# Two hurdles on the way to a contact

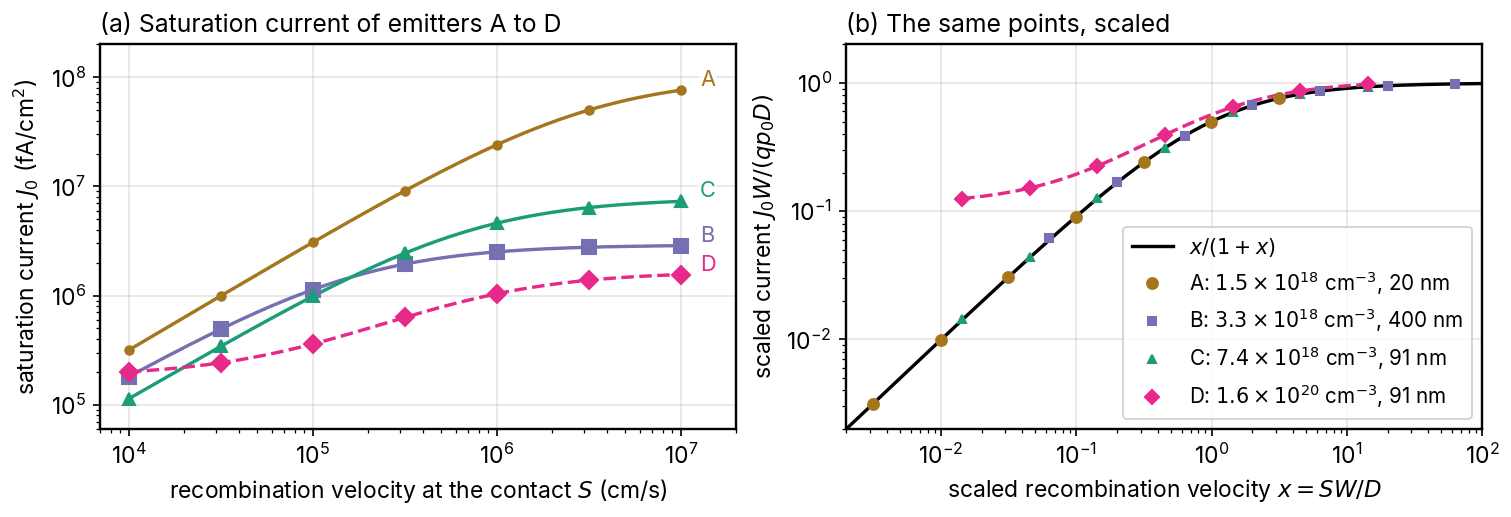

A solar cell loses current when electrons and holes meet and cancel. In its heavily doped n-type layer, the emitter, holes are the scarce partner, and many are lost at the metal contact. The saturation current $J_0$ measures this loss: at a given voltage, a smaller $J_0$ means less current wasted.

Panel (a) shows $J_0$ for four model emitters with silicon-like properties at 350 K. They differ in doping and thickness, and their curves bend at different places. B and C even change order. What single rule could cover them?

**Add the delays**

A hole faces two hurdles in a row. It must wander across the emitter, of thickness $W$, and then be captured at the contact. Wandering has a characteristic speed $D/W$, where $D$ is the diffusion coefficient. Capture has the speed $S$. For steps in series, the inverse speeds add, as resistances do:

$$J_0=\frac{q\,p_0}{1/S+W/D}$$

Here $q$ is the elementary charge and $p_0$ the density of holes at equilibrium. Only the ratio of the two speeds, $x=SW/D$, decides the shape. Measure $J_0$ in units of $qp_0D/W$, and the rule becomes $x/(1+x)$, the black line in panel (b). The points of A, B and C all settle on it.

This also explains the exchange between B and C. On the left of panel (a), capture is the slow step, so $J_0$ follows $p_0$, and B has more holes. On the right, crossing is the slow step, so $J_0$ follows $p_0/W$, and B's greater thickness holds its current down. The place where their curves cross marks the change of winner.

**Try it on a new emitter**

Take emitter C and make it three times as thick, 273 nm, with the same doping. Is the loss reduced?

Start with a contact of $S=10^6$ cm/s. With $D=6.3$ cm²/s, $x$ moves from 1.4 to 4.3. Read the height of the black line at both positions. Divide the new height by the old one, then by 3, because the unit $qp_0D/W$ has shrunk. The result is a little under one half: the thicker layer more than halves the loss.

Now repeat this for a gentle contact, $S=10^4$ cm/s. Here $x$ goes from 0.014 to 0.043, on the straight part of the line. The height almost triples, the unit falls to a third, and the current barely moves. Thickness protects against a greedy contact, but does next to nothing for a gentle one.

**What emitter D is telling us**

The pink diamonds leave the line. C and D have the same thickness, so each diamond stands directly above a green triangle at the same $x$. Only the doping differs.

With so many electrons around, a hole in D has a second way to disappear, inside the layer itself: it recombines with one electron while another carries off the energy. This is Auger recombination, and it opens an exit that the two-hurdle rule leaves out. Improving the contact cannot close that exit, so D's curve flattens towards the left.

The height of the flat part measures how far a hole gets. For a thin emitter and small $x$, the inside loss adds about $(W/L)^2$ to the scaled current, where $L$ is the typical distance a hole diffuses before it is lost inside. Take the leftmost diamond and subtract the height of the triangle below it. The gap is about 0.11, whose square root is about one third. So $L$ is roughly three times the thickness, or some 270 nm; the model's own value is 266 nm.

A hole in D could therefore typically cross the layer, and yet the inside loss dominates at the left end. The reason is that a gentle contact turns most arriving holes back, giving them many more chances to be lost inside. Being thinner than $L$ is not enough for the simple rule: $(W/L)^2$ must also be small compared with $x$ when $x$ is small.

For the thickened C, $L$ is 4800 nm, so $(W/L)^2$ is about 0.003, well below even the smaller $x$ of 0.043. The black line was safe to use. One caution for real emitters: these calculations give all four the same $D$, whereas in practice it changes with doping. Put each emitter's own $D$ into $x$ and into the current unit.

Time and hardware: the calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
